APPENDIX: PHASE SELECTION BY COLUMNAR GRAIN SIZE IN CRYSTALLISED Al₂O₃ FILMS

1. Result and conventions

An Al₂O₃ film grown by atomic layer deposition and then crystallised is modelled as a layer of upright columns. Each column runs through the whole film, so its height h is the film thickness. Each column can be γ-Al₂O₃ or α-Al₂O₃. The γ phase has the higher bulk free energy and the lower energy on its faces. The result derived below is that γ is the stable phase of a column of diameter D while

s(4/D + 2/h) > g_v.     (1)

The symbols have these meanings.

• g_v = f_γ − f_α > 0 is the bulk penalty of γ, where f is the bulk free energy per unit volume at the temperature considered.

• w_γ and w_α are the excess free energies that a column of each phase contributes per unit area of its own faces.

• s = w_α − w_γ > 0 is the advantage of γ per unit area of face. It has the same value on the sides, the top and the bottom.

• "Stable" means having the lower free energy of the two single-phase columns. At equality in (1) the two free energies are equal.

The convention for the sides needs care, because two columns share each grain boundary. The energy of a boundary between columns i and j, per unit area of boundary, is taken as the sum w_i + w_j. A boundary between two α columns then costs 2w_α, and one between two γ columns costs 2w_γ. Their difference is 2s. If δ denotes this difference between complete boundary energies, the value to insert for the sides is s = δ/2.

The additive form also separates the columns from one another. When one column changes from γ to α beside a neighbour n, the boundary energy changes from w_γ + w_n to w_α + w_n. The change is s, whatever the phase of the neighbour. The preferred phase of a column therefore does not depend on the phases around it, and the film can be treated column by column.

The cross-section is a circle of diameter D, or a polygon whose sides all touch an inscribed circle of diameter D. The regular hexagon belongs to this class, with D as the distance between opposite sides, and hexagonal columns fill a film without gaps. The area of the cross-section is S and its perimeter is P.

Both phases are given the same volume per formula unit, so no volume work enters. A column is also taken to keep D and h when it changes phase. Elastic energy and energies of edges and corners are set to zero.

2. First derivation: comparison of two complete columns

This route counts the free energy of a finished γ column and of a finished α column, and subtracts.

Step 1. Volume and face area. The column has volume V = Sh. Its sides have area Ph, and its two ends have area 2S. The total face area is

A = Ph + 2S.

Step 2. Free energies. With the conventions of Section 1,

F_γ = f_γV + w_γA,
F_α = f_αV + w_αA.

Step 3. Cost of conversion. The change of free energy when γ is replaced by α is

ΔF = F_α − F_γ = sA − g_vV.     (2)

The first term is the price of the more costly faces. The second is the gain from the more stable bulk.

Step 4. Perimeter and area. Join the centre of the inscribed circle to the corners of the polygon. This divides the cross-section into triangles. Each triangle has one side of the polygon as its base, and its height is the inscribed radius D/2. The sum of the triangle areas is

S = ½ · P · D/2 = PD/4,

so that

P/S = 4/D.     (3)

For a regular hexagon the side length is D/√3. This gives P = 2√3 D and S = (√3/2)D², in agreement with (3). For a circle, P = πD and S = πD²/4 give the same ratio.

Step 5. Criterion. Division of (2) by V = Sh gives

ΔF/V = s(P/S + 2/h) − g_v = s(4/D + 2/h) − g_v.     (4)

The γ column is stable when its conversion to α costs free energy, ΔF > 0. This is criterion (1).

3. Second derivation: work done by a moving phase front

This route does not count complete columns. It converts a γ column into α by moving a flat front from the bottom to the top, and adds up the reversible work. The front is perpendicular to the column axis and has free energy σ per unit area. At front position z, the part below z is α and the part above z is γ.

Step 1. Entry of the front. A vanishingly thin α layer is made at the bottom. The bottom face changes from γ to α, which costs sS. The front is created, which costs σS. The work of entry is

W_in = (s + σ)S.

Step 2. Force on the front. Let the front advance by dz. A volume S dz changes from γ to α and releases g_vS dz. A strip of side face of area P dz changes from γ to α and costs sP dz. The area of the front stays the same, so σ does not contribute. The free energy changes by

dF = (sP − g_vS) dz.

The driving pressure on the front, counted positive when it pushes the front upwards and so enlarges α, is

p = −(1/S) dF/dz = g_v − sP/S.     (5)

Step 3. The ratio P/S from growth of the cross-section. Let a similar cross-section grow from a point, with inscribed radius ρ increasing from 0 to D/2. Its perimeter at radius ρ is P · 2ρ/D. When ρ increases by dρ, every side moves outwards by dρ. To first order, the added area is the perimeter times dρ. Integration gives

S = ∫₀^(D/2) P (2ρ/D) dρ = PD/4.

Equation (5) becomes

p = g_v − 4s/D.     (6)

Step 4. Exit of the front. When the front reaches the top, it disappears and returns σS. The top face changes from γ to α and costs sS. The work of exit is

W_out = (s − σ)S.

Step 5. Total work. The travel from bottom to top requires the work −pSh. The sum of the three parts is

ΔF = W_in − pSh + W_out = S[2s − h(g_v − 4s/D)].     (7)

The front energy σ has cancelled. The total is positive when

2s/h + 4s/D > g_v,

which is criterion (1). In this route the term 4s/D comes from the resistance of the sides to the moving front, and the term 2s/h comes from the two end events.

4. What the path adds

Equation (6) defines a second diameter, D_∞ = 4s/g_v, at which the pressure on the front changes sign. For D < D_∞ the front is pushed back towards the bottom, and γ is restored. For D > D_∞ the front is pushed towards the top.

A front can be pushed upwards in a column for which complete conversion still costs free energy. This happens when

4s/D < g_v < 4s/D + 2s/h.     (8)

The pressure during travel then favours α, but the work gained over the height h does not repay the cost 2s of the two ends.

The path also shows when a two-phase column can compete. With the front at z, the free energy per unit cross-section relative to pure γ is

u(z) = s + σ − pz, for 0 < z < h.

For pure α the corresponding value is u_α = 2s − ph.

Suppose first that σ ≥ s. If p ≤ 0, then u(z) ≥ s + σ > 0, so every two-phase column lies above pure γ. If p > 0, then u(z) is larger than s + σ − ph, which is at least u_α. Every two-phase column then lies above pure α. In both cases a single-phase column has the lowest free energy among the states on this path.

Suppose next that σ < s. As z approaches h, u(z) approaches a value lower than u_α by s − σ. At the threshold of (1), where u_α = 0, a column with a sufficiently thin γ layer on top of α then lies below both single-phase columns. Criterion (1) still orders the two pure phases, but at its threshold neither of them is the lowest state on the path.

5. Critical diameter and critical thickness

Solving (1) for D gives two cases. Define h* = 2s/g_v.

• If h ≤ h*, the end faces alone supply at least g_v, and the side term is positive. The γ phase is stable for every finite D.

• If h > h*, the γ phase is stable for D < D_c, with

D_c = 4s/(g_v − 2s/h).     (9)

As h grows without limit, D_c falls to D_∞ = 4s/g_v = 2h*.

The relative sensitivity of D_c to s follows by differentiation of (9) at fixed g_v and h:

(s/D_c) ∂D_c/∂s = h/(h − h*).     (10)

This factor exceeds 1 for every h > h* and diverges as h approaches h* from above. A small relative error in s is thus amplified most strongly in films just thicker than h*.

If the faces have different advantages, s_side on the sides, s_top on the top and s_bot on the bottom, the count of Section 2 is made face by face. Criterion (1) is then replaced by

4s_side/D + (s_top + s_bot)/h > g_v.     (11)

Equal values on all faces return (1).

6. Numerical model

The bulk penalty is often stated per formula unit and must be converted to a value per unit volume. The compiled lattice constants of corundum are a = 4.7589 Å and c = 12.991 Å (F. Lallet, 2009; room temperature presumed). The hexagonal cell has volume (√3/2)a²c. With an assumed count of 6 formula units per cell, the volume per formula unit is 42.47 Å³. By the premise of Section 1, this volume is used for both phases.

The bulk penalty of γ is assumed to be 0.2 eV per formula unit. Division by the volume gives

g_v = 7.55 × 10⁸ J/m³.

The face advantage is assumed to be s = 1 J/m². The diameters and thicknesses that follow belong to this model, since they rest on the assumed parameters.

The critical thickness is h* = 2.65 nm. With an assumed crystallised thickness of 0.1 nm per deposition cycle, it corresponds to 26.5 cycles. The limiting diameter for thick films is D_∞ = 5.30 nm. Equation (9) gives the following critical diameters.

Film thickness h (nm) | Critical diameter D_c (nm)
5 | 11.3
10 | 7.21
20 | 6.11
40 | 5.68

At h = 10 nm the sensitivity factor (10) is 1.36. A small relative change of s therefore changes D_c by this factor times as much.

Two columns in the film of thickness 10 nm show the two outcomes.

Column of D = 6 nm. The left side of (1) is 8.67 × 10⁸ J/m³, which exceeds g_v, so γ is stable. For a hexagonal cross-section, conversion of the whole column to α would cost 218 eV.

Column of D = 9 nm. The left side of (1) is 6.44 × 10⁸ J/m³, which is below g_v, so α is stable.

The critical diameter falls steeply with thickness in the thinnest films shown and then levels off towards the horizontal line D_∞. The curve is equation (9) with s = 1 J/m² and g_v = 7.55 × 10⁸ J/m³ held fixed, and γ is stable below it and α above it. The two columns in the film of thickness 10 nm, drawn as points, lie on opposite sides of the curve.

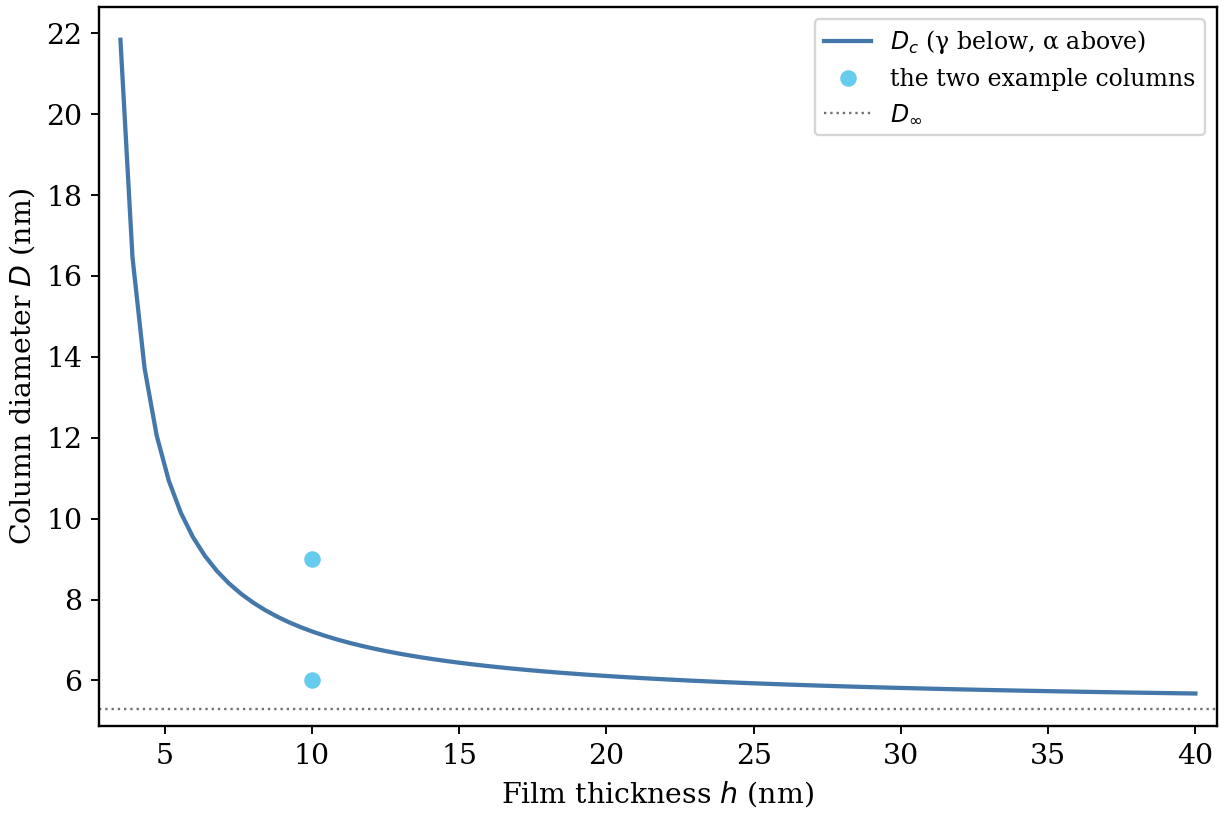

The narrower column also satisfies (8). Its driving pressure is p = 8.79 × 10⁷ J/m³, directed towards the top. With an assumed front energy σ = 1.5 J/m², the free energy per unit cross-section relative to pure γ takes these values along the path:

• just after entry of the front: 2.50 J/m²
• just before its exit: 1.62 J/m²
• after complete conversion: 1.12 J/m²

The energy falls during travel and again at exit, but it ends above zero. The column is therefore stable as γ, although a front inside it is driven towards α. Since σ exceeds s here, Section 4 excludes a two-phase column on this path as the lowest state.

7. What each route assumes

Shared premises. Both routes use a bulk free energy proportional to volume and a face energy proportional to area. They use constant values of g_v and s, equal s on all faces, and boundary energies that are sums of two column contributions. They use a column of constant cross-section that touches an inscribed circle of diameter D along its whole outline or on every side. They also use equal volume per formula unit in both phases, unchanged D and h on conversion, and zero elastic, edge and corner energy.

First route. The comparison of complete columns needs the free energies of the two single-phase end states. It needs no mechanism of conversion, no intermediate state and no front energy. It gives the sign of ΔF, but no force on a front and no energy of a partly converted column.

Second route. The work calculation needs a reversible path on which the two phases meet at a flat front. It takes σ as constant during travel and gives the line where the front meets the sides no energy of its own. These premises fix the intermediate energies u(z). The value of σ drops out of the total work, because the front is created at the bottom and removed at the top.

The two routes give the same ΔF: multiplication of (4) by V = Sh yields (7). The first obtains it as a difference between two states, and the second as the sum of entry, travel and exit work.